Curvature of a film with inclined threading dislocations: does the dislocation density stay constant?

Summary

Edge dislocations that lean over during growth put a film under increasing tension, and the wafer curvature records it. If their density stays constant, the slope of curvature against thickness is a straight line. But lines that lean in different directions can meet, and some of them react. This page derives the constant-density result, shows the step where constancy enters, and replaces that step by a reaction law. For the model layer below, 1000 nm thick, the first correction lowers the curvature by 2.6 percent.

Conventions and model layer

Height z is measured upwards from the start of the silicon-doped layer, whose final thickness is h. In-plane elastic strain e is positive in tension. Curvature κ is positive when the film side of the wafer is concave, and it is counted from its value at z = 0, so the contribution of the AlN buffer is already subtracted.

The layer is a model of silicon-doped GaN on AlN-buffered silicon:

- Dislocation density at z = 0: D₀ = 10¹⁰ cm⁻², all edge type
- Burgers length: b = 0.32 nm (assumed)
- Inclination from the vertical: tan α = 0.1 (assumed), or α = 5.7°
- Initial tensile strain: e₀ = 5 × 10⁻⁴ (assumed)
- Biaxial modulus of the film: Mf = 450 GPa (assumed)
- Substrate: (1 1 1) silicon of thickness hs = 1 mm

The substrate modulus follows from the cubic elastic constants. Stretch the (1 1 1) plane equally in all directions and leave its normal free of stress. Threefold symmetry excludes shear between plane and normal, and the ratio of in-plane stress to in-plane strain is

Ms = 6 C44 (C11 + 2 C12) / (C11 + 2 C12 + 4 C44).

With C11 = 165.64 GPa, C12 = 63.94 GPa and C44 = 79.51 GPa (compiled values, Oses 2018), Ms = 229 GPa. The model uses this value at the growth temperature.

Step 1: from inclination to strain

A vertical edge dislocation is the edge of an extra half-plane of atoms. Let the line lean towards its own half-plane as the film grows. At height z the line has then moved sideways by z tan α, and the half-plane is shorter by that length. A strip of area b z tan α is missing from the layer at this height. The substrate fixes the lateral size of the layer, so the lattice has to stretch to fill the gap. The stretch is along the Burgers vector.

The Burgers vectors point in six directions, 60° apart, with a density D/6 in each. The average of cos² over these directions is 1/2 along any in-plane axis, so the strain is equal in all in-plane directions. Between z and z + dz it grows by

de = ½ b D(z) tan α dz.   (1)

The premises are small strains, one angle α for all lines and no other relaxation.

Step 2: from strain to curvature

Let the film be much thinner than the substrate. Its force per unit width is Mf ∫e dz, taken from 0 to h, and it acts at a distance hs/2 from the middle of the substrate. The bending moment of the substrate is (2/3) Ms (hs/2)³ κ. Equating the two moments gives

κ = P ∫e dz,   P = 6 Mf / (Ms hs²).   (2)

Step 3: where constant density enters

To integrate (1) we need D(z). Setting D(z) = D₀ gives e(z) = e₀ + ½ b D₀ z tan α, and (2) becomes

κ = P [e₀ h + ¼ b D₀ h² tan α].   (3)

The slope is dκ/dh = P [e₀ + ½ b D₀ h tan α]. It is a straight line in h with intercept P e₀. Both terms are positive here, so κ is also the magnitude of the curvature.

Steps 1 and 2 hold for any D(z). Constancy was used in the integration of (1) and nowhere else, so that is the one step to redo.

Step 4: why leaning lines react

Look at a horizontal cut through the film and let the cut rise. Each dislocation is a point in the cut, and it moves sideways by tan α per unit of height. It moves towards its own half-plane, at a right angle to its Burgers vector and with the same sense of rotation for all six families. The angle between the paths of two points is therefore the angle between their Burgers vectors.

Take the line energy as proportional to the square of the Burgers length. Two lines can then lower their energy by joining if the square of the summed vector is less than 2b². There are four cases:

- Same direction: the points move in parallel and do not approach each other.
- 60°: the sum has length √3 b, and 3b² is more than 2b². No reaction.
- 120°: the sum has length b. Two lines merge into one.
- 180°: the sum is zero. Both lines vanish.

Opposite families move in opposite directions, so some of their lines meet, and the inclination that produces the strain also brings about the reactions.

Step 5: the rate of loss

Assume that every 120° or 180° pair reacts once it comes within a distance r, with r = 10 nm (assumed). This is less than a fifth of the mean spacing 1/√D₀ = 100 nm. Assume also that the positions of the points are uncorrelated, and that a merged line leans by the same α in the direction of its new family.

A point that moves at relative rate v through a family of density D/6 meets 2 r v D/6 of its members per unit height.

Opposite family: v = 2 tan α, so each line has (2/3) r D tan α encounters per unit height. Each encounter removes the line itself. The loss of density is (2/3) r D² tan α.

The two families at 120°: v = √3 tan α, so each line has (2/√3) r D tan α encounters per unit height. Each merger removes one line out of two, so the loss is half as large per encounter: (1/√3) r D² tan α.

Together,

dD/dz = −K D²,   K = (2/3 + 1/√3) r tan α,   (4)

with the solution

D(z) = D₀ / (1 + K D₀ z).   (5)

The six families start equal and lose lines at equal rates, and mergers feed them equally. They stay equal, so the factor ½ in (1) survives.

For the model layer K = 1.24 nm. The density falls to half at z = 1/(K D₀) = 8038 nm.

Step 6: the corrected curvature

Put (5) into (1) and integrate:

e(z) = e₀ + ½ (b tan α / K) ln(1 + K D₀ z).

A reaction ends the further growth of strain from the lines it removes. The strain they have already produced stays in the film.

Integrate once more and write x = K D₀ h:

κ = P [e₀ h + ¼ b D₀ h² tan α · g(x)],   (6)
g(x) = 2 [(1 + x) ln(1 + x) − x] / x² = 1 − x/3 + x²/6 − …

The first correction to (3) is therefore

δκ = −P b K D₀² h³ tan α · (1/4) · (1/3).   (7)

It grows as h³, so the slope acquires a term in h² and bends below the straight line. Since K contains tan α, δκ is proportional to r D₀² tan² α. Doubling the assumed r doubles it.

For 0 < x ≤ 1 the terms of the series alternate in sign and shrink. Stopping after x/3 thus makes g too small, by less than x²/6.

Step 6 is illustrated by the slope dκ/dh against h for the model layer, with D₀ = 10¹⁰ cm⁻², tan α = 0.1 and r = 10 nm held fixed. The constant-density slope is a straight line, and the full result bends below it as the film thickens. The first correction alone bends slightly too far.

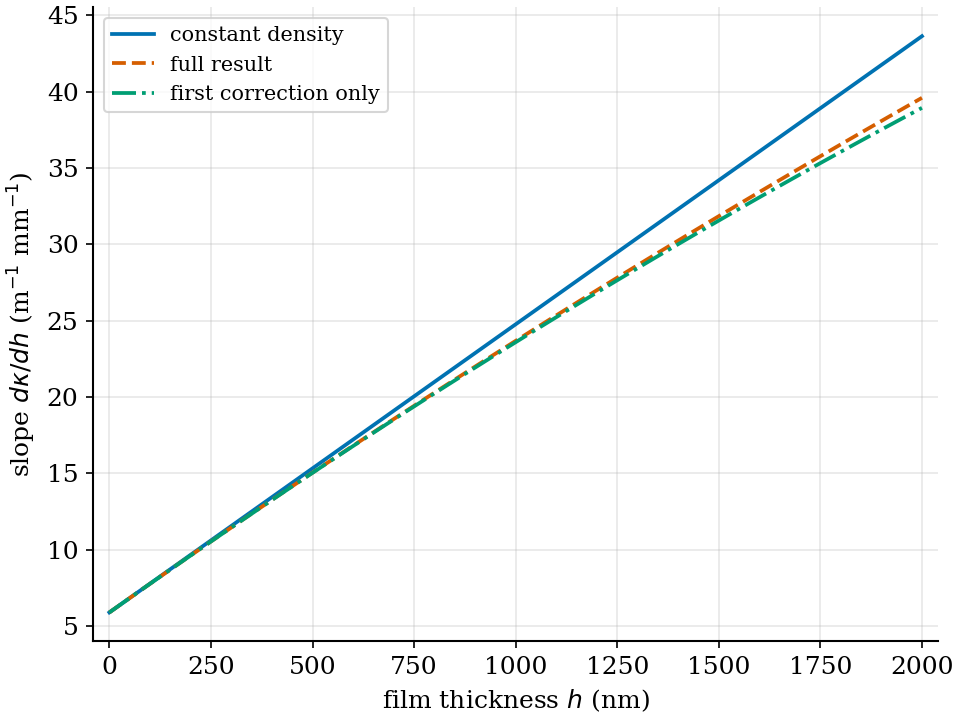

Step 7: size in the model layer

Each entry gives the constant-density curvature (3), the first correction (7) and the full result (6).

h = 500 nm, x = 0.0622
  constant density: 0.00531 m⁻¹
  first correction: −4.89 × 10⁻⁵ m⁻¹
  full result: 0.00526 m⁻¹

h = 1000 nm, x = 0.124
  constant density: 0.0153 m⁻¹
  first correction: −3.91 × 10⁻⁴ m⁻¹
  full result: 0.0150 m⁻¹

h = 2000 nm, x = 0.249
  constant density: 0.0495 m⁻¹
  first correction: −0.00313 m⁻¹
  full result: 0.0467 m⁻¹

As a share of the constant-density curvature, the first correction is 0.92, 2.6 and 6.3 percent at the three thicknesses. The shares rest on the assumed r, α, b and e₀, and the curvatures also on Mf.

What this means for reading a curvature trace

Differentiation makes the correction a larger fraction of the dislocation part. To first order in x, reactions reduce the dislocation part of the curvature by the fraction x/3, that of the slope by x/2, and the second derivative by x. At 1000 nm the full reductions are 3.9, 5.7 and 11 percent.

The second derivative has a simple form for any D(z):

d²κ/dh² = ½ P b D(h) tan α.   (8)

The density in (8) is the one at the growth surface at that moment. If you extract tan α from (8) but insert the starting density D₀, the result is too small by the factor 1/(1 + x). If you insert the density at height h, it is correct within the model.

The integrated formula (3) behaves differently. Suppose you count dislocations at the top of the finished film and use D(h) in (3) in place of D₀. The formula then misses the higher density at which the lower part of the film grew. The true dislocation term is larger than this estimate by the factor (1 + x) g(x) = 1 + 2x/3 + …, which at 1000 nm means 8.0 percent. With D₀ in (3) the error has the opposite sign and, to first order, half the size.

So note the height at which a density was counted before you combine it with a curvature trace. Use a count at height h with the second derivative at h, and use a count at the start of the layer with (6).